# Glazing of an unconditioned pad: settling, contact count and load per contact

**Premises and conventions.** The wafer is a rigid flat plane parallel to the pad. Heights $z$ are measured from a fixed plane in the pad, positive towards the wafer, and the wafer plane stands at height $d(t)$, called the separation. An asperity with summit height $z>d$ is in contact and has compression $u=z-d$. It acts as an independent linear spring with load $F=ku$. Its summit wears at the rate $c\,u$, where $c$ is a constant. An asperity with $z<d$ carries no load and does not wear.

Before the run, the number of summits per nominal area and per height interval is

$$n_0(h)=A\,e^{-h/s},\qquad h\ge z_b ,$$

where $h$ is the original height, $s$ is the scale of the tail and $z_b$ is the height at which the tail begins. The initial separation is $d_0>z_b$. The nominal pressure $P$ is constant, and no conditioner renews the surface. All counts and sums below are per nominal area, and the population is treated as continuous. The settling is $\delta(t)=d_0-d(t)$, positive when the wafer moves towards the pad.

## Problem 1. The fresh pad

Find the initial contact count $N_0$, the pressure $P$ and the mean load per contact. How does the initial separation depend on pressure?

**Solution.** The count is the integral of the height density above the wafer plane:

$$N_0=\int_{d_0}^{\infty}A e^{-h/s}\,dh=A s\,e^{-d_0/s}.$$

The sum of the compressions is

$$S_0=\int_{d_0}^{\infty}(h-d_0)A e^{-h/s}\,dh=A s^2e^{-d_0/s}=sN_0 .$$

The springs carry the pressure, so

$$P=kS_0=k s N_0 .$$

The mean compression is therefore $s$, and the mean load is $\bar F_0=ks$. Neither depends on $P$. A higher pressure is carried by proportionally more contacts, and the separation follows from the same equation:

$$d_0=s\ln\frac{kAs^2}{P}.$$

Doubling the pressure lowers $d_0$ by $s\ln 2$, as long as the new plane still lies above $z_b$.

## Problem 2. Why the wafer settles

Let $N(t)$ be the contact count and $S(t)$ the sum of the compressions at time $t$. Use the constant pressure to find the settling rate in terms of $N$.

**Solution.** Label each asperity by its original height $h$ and let $u(h,t)=z(h,t)-d(t)$. Then

$$S(t)=\int \max\big(u(h,t),0\big)\,n_0(h)\,dh=\frac{P}{k}=sN_0$$

at all times. For an asperity in contact, wear lowers the summit while the wafer plane moves, so

$$\frac{du}{dt}=-c\,u-\frac{dd}{dt}.$$

An asperity out of contact contributes zero to $S$. One that is just making or breaking contact has $u=0$, so a change in the set of contacts causes no jump in $S$. Differentiation therefore gives

$$0=\frac{dS}{dt}=-cS-N\frac{dd}{dt}.$$

With $d\delta/dt=-dd/dt$ this becomes

$$\frac{d\delta}{dt}=\frac{cS}{N}=c\,s\,\frac{N_0}{N}.$$

The right side is positive, so the wafer moves steadily towards the pad. Since $S/N$ is the mean compression, the settling rate equals the mean wear rate of the summits in contact. The initial rate is $cs$.

## Problem 3. Counting the contacts

Show that no contact is lost during the run, and express $N$ in terms of $\delta$. Explain why the worn summits do not spoil the count.

**Solution.** Write $v=d\delta/dt>0$. For an asperity that is in contact at time $t_1$ with compression $u(t_1)\ge 0$, the equation $du/dt=v-cu$ has the solution

$$u(t)=u(t_1)e^{-c(t-t_1)}+\int_{t_1}^{t}v(t')\,e^{-c(t-t')}\,dt' .$$

Both terms are non-negative, and the integral is positive for $t>t_1$. A contact once made therefore persists.

Now take any original height $h$ in the tail.

- If $h<d(t)$, the plane was higher still at all earlier times. The asperity has not been touched and remains out of contact.
- If $h>d(t)$, the asperity either was in contact at the start or was met when the falling plane passed its unworn height $h$. It is still in contact.

The contacts at time $t$ are thus exactly the asperities whose *original* height exceeds the *present* separation:

$$N=\int_{d}^{\infty}A e^{-h/s}\,dh=A s\,e^{-d/s}=N_0\,e^{\delta/s},\qquad d\ge z_b .$$

Wear changes the compression of these asperities but not their membership in the set.

The load cannot be found by the same shortcut. Inserting the original heights into the spring law would give $P=ksN$, hence $N=N_0$ and no settling at all. The original height distribution gives the count, while the load requires the worn heights, which entered through the balance in Problem 2.

## Problem 4. The time laws

Combine Problems 2 and 3 to find $\delta(t)$, $N(t)$ and the mean load per contact $\bar F(t)$. State how long the laws hold, and find the time needed for each doubling of the contact count.

**Solution.** Inserting the count into the settling rate gives a closed equation:

$$\frac{d\delta}{dt}=c\,s\,e^{-\delta/s},\qquad \delta(0)=0 .$$

Separation of variables yields

$$ct=\frac1s\int_0^{\delta}e^{y/s}\,dy=e^{\delta/s}-1 .$$

Hence

$$\boxed{\;\delta(t)=s\ln(1+ct),\qquad N(t)=N_0(1+ct),\qquad \bar F(t)=\frac{P}{N}=\frac{ks}{1+ct}\;}$$

The separation itself is $d(t)=d_0-s\ln(1+ct)$.

The derivation used the exponential density down to the present plane. If the tail extends a depth $L=d_0-z_b$ below the initial plane, the condition $\delta\le L$ becomes

$$t\le t_L=\frac{e^{L/s}-1}{c}.$$

The count reaches $2^mN_0$ at $t=(2^m-1)/c$. The first doubling takes $1/c$, and the step from $2^m N_0$ to $2^{m+1}N_0$ takes $2^m/c$. Each doubling adds the same settling $s\ln2$ but takes twice as long as the one before. This is the logarithmic law read in steps.

For fixed $c$, $s$ and $k$, the functions $\delta(t)$ and $\bar F(t)$ do not depend on pressure. Pressure enters the count through $N_0=P/(ks)$.

## Problem 5. Following single asperities

Let $\tau=ct$. Find the compression of an asperity that starts with compression $u_0$, and of one that makes contact at $\tau_1>0$. Confirm that the loads add up to $P$. What fraction of the load remains on the original contacts, and how much height has been worn from an asperity that just touches the wafer at the start?

**Solution.** From Problem 4, $v=cs/(1+\tau)$. In terms of $\tau$ the compression obeys

$$\frac{du}{d\tau}=-u+\frac{s}{1+\tau}.$$

For an original contact the solution is

$$u=u_0e^{-\tau}+s\,g(\tau),\qquad g(\tau)=e^{-\tau}\int_0^{\tau}\frac{e^{y}}{1+y}\,dy .$$

With the exponential integral $\mathrm{Ei}(x)$, defined as the principal value of $\int_{-\infty}^{x}e^{y}y^{-1}dy$, the substitution $y\to y-1$ gives

$$g(\tau)=e^{-1-\tau}\big[\mathrm{Ei}(1+\tau)-\mathrm{Ei}(1)\big].$$

A latecomer starts from zero compression at $\tau_1$:

$$u=s\,e^{-\tau}\int_{\tau_1}^{\tau}\frac{e^{y}}{1+y}\,dy .$$

**Sum of the loads.** The initial compressions add up to $N_0s$, so the original contacts contribute $N_0s\,[e^{-\tau}+g(\tau)]$ to $S$. Because $N=N_0(1+\tau)$, latecomers arrive at the constant rate $dN/d\tau_1=N_0$. Their contribution, after exchanging the order of integration, is

$$N_0s\,e^{-\tau}\int_0^{\tau}d\tau_1\int_{\tau_1}^{\tau}\frac{e^{y}}{1+y}\,dy
=N_0s\,e^{-\tau}\int_0^{\tau}\frac{y\,e^{y}}{1+y}\,dy .$$

The two contributions together give

$$S=N_0s\,e^{-\tau}\left[1+\int_0^{\tau}\frac{(1+y)e^{y}}{1+y}\,dy\right]
=N_0s\,e^{-\tau}\big[1+(e^{\tau}-1)\big]=N_0s .$$

Thus $kS=P$ at every time, which confirms the boxed laws from the individual histories.

**Share of the original contacts.** Dividing their contribution by $N_0s$ gives

$$f(\tau)=e^{-\tau}+g(\tau).$$

Their share of the count is $1/(1+\tau)$.

**Worn height.** For $u_0=0$ the compression is $s\,g$, so the height lost is $s\int_0^{\tau}g\,d\tau'$. The equation of motion gives $g=1/(1+\tau)-dg/d\tau$, and $g(0)=0$. Therefore

$$\Delta h=s\big[\ln(1+\tau)-g(\tau)\big].$$

This is the settling minus the compression that the asperity has gained.

## Problem 6. The loads even out

The mean load does not fix the spread of loads. Find the ratio $\Lambda=\overline{F^2}/\bar F^{\,2}$ as a function of $\tau$, its initial value and its limit for large $\tau$ in an unbounded exponential tail.

**Solution.** Let $Q$ be the sum of $u^2$ over all contacts. New contacts enter with $u=0$ and add nothing at the moment of entry, so

$$\frac{dQ}{d\tau}=\sum 2u\frac{du}{d\tau}=-2Q+\frac{2s}{1+\tau}S .$$

With $S=N_0s$ and $q=Q/(N_0s^2)$ this reads

$$\frac{dq}{d\tau}=-2q+\frac{2}{1+\tau}.$$

The initial compressions are exponentially distributed with mean $s$. Their mean square is $2s^2$, so $q(0)=2$. The solution is

$$q(\tau)=2e^{-2\tau}\left[1+\int_0^{\tau}\frac{e^{2y}}{1+y}\,dy\right]
=2e^{-2\tau}\left\{1+e^{-2}\big[\mathrm{Ei}(2+2\tau)-\mathrm{Ei}(2)\big]\right\}.$$

The ratio follows from $\Lambda=(Q/N)/(S/N)^2=QN/S^2$:

$$\Lambda(\tau)=(1+\tau)\,q(\tau),\qquad \Lambda(0)=2 .$$

For the limit, write $\Lambda$ as the quotient of $2+2\int_0^\tau e^{2y}(1+y)^{-1}dy$ and $e^{2\tau}/(1+\tau)$. Both diverge, and l'Hôpital's rule gives

$$\lim_{\tau\to\infty}\Lambda=\lim_{\tau\to\infty}\frac{2}{2-\dfrac{1}{1+\tau}}=1 .$$

The relative variance of the load, $\Lambda-1$, starts at 1 and tends to 0. Highly compressed summits wear fastest, and the load they shed passes to the others.

The plot below shows the compression, in units of $s$, of three original contacts with $u_0=3s$, $s$ and 0 and of a latecomer that touches at $\tau_1=1$, together with the mean $1/(1+\tau)$, all for an unbounded exponential tail. The most compressed summit unloads from the start, while the one that just touches first gains load and later loses it. The four histories draw together and end slightly above the mean, which also includes the contacts made later.

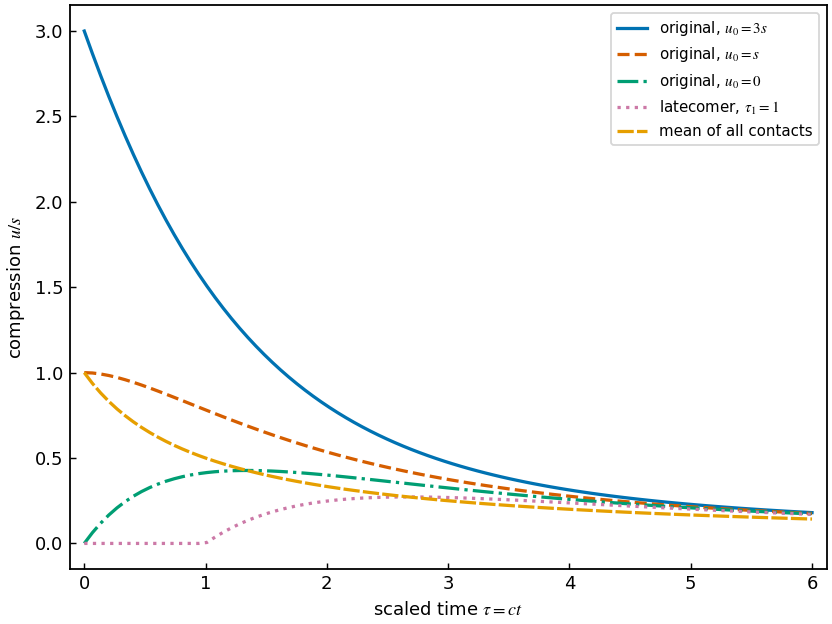

## Problem 7. A copper pad with the conditioner lifted

A copper polishing step runs for ten minutes (600 s) with the conditioner lifted. The pressure is 14 kPa and the sliding speed is $V=$ 1 m/s. The pad is a model with these assumed parameters:

- tail scale $s=$ 5 µm
- asperity stiffness $k=$ 1000 N/m
- wear coefficient $w=$ 3 × 10⁻⁶ N⁻¹, the summit height lost per unit load and per unit sliding length
- tail depth below the initial wafer plane $L=$ 10 µm

(a) Find $c$ and check that the tail is deep enough.
(b) Find the settling, the contact count and the mean load at the end.
(c) Find the load share of the original contacts and the height worn from an asperity that just touches at the start.
(d) Suppose each contact removes copper at a rate proportional to $F^m$, with an unchanging prefactor. Compare the final removal rate with the initial one for the assumed exponents $m=1$ and $m=2$.

**Solution.**

**(a)** The summit loses height at the rate $wVF=wVk\,u$. Comparison with $c\,u$ gives

$$c=wkV .$$

The value is $c=$ 0.00300 s⁻¹, so that $\tau=ct=$ 1.80 and $1+ct=$ 2.80. The tail lasts for $t_L=(e^{L/s}-1)/c=$ 2130 s, which is longer than the run. The time laws therefore apply throughout.

**(b)** The fresh pad has $N_0=P/(ks)$ and $\bar F_0=ks$. The laws of Problem 4 give:

| Quantity | Start | After ten minutes |
|---|---:|---:|
| Settling $\delta$ (µm) | 0 | 5.15 |
| Contact count $N$ (mm⁻²) | 2.80 | 7.84 |
| Mean load $\bar F$ (N) | 0.00500 | 0.00179 |

The product $N\bar F$ equals the applied pressure in both columns. The settling rate has fallen from $cs=$ 15 nm/s to $cs/(1+ct)=$ 5.36 nm/s.

**(c)** The original contacts make up a fraction $1/(1+\tau)=$ 0.357 of the final count. Problem 5 gives $g=$ 0.413, and their share of the load is

$$f=e^{-\tau}+g ,$$

which equals 0.578. They still carry more than their share by number. An asperity that just touched the wafer at the start has lost $\Delta h=s[\ln(1+\tau)-g]=$ 3.09 µm of height.

**(d)** For $m=1$ the removal rate is proportional to $\sum F=P$. It remains constant although the pad settles and the contacts multiply.

For $m=2$ it is proportional to $\sum F^2=k^2Q$. The ratio of final to initial rate is

$$\frac{R(\tau)}{R(0)}=\frac{q(\tau)}{q(0)}=\frac{\Lambda(\tau)}{2(1+\tau)} .$$

With $\Lambda=$ 1.36 at the end of the run, the ratio is 0.242. This is below the value $1/(1+\tau)=$ 0.357 that follows from the mean load with an unchanged relative spread, because $\Lambda$ has fallen below its initial value of 2.

For this model pad, the run with the conditioner lifted lowers the wafer by 5.15 µm, multiplies the contact count by 2.80 and divides the mean load per contact by the same factor.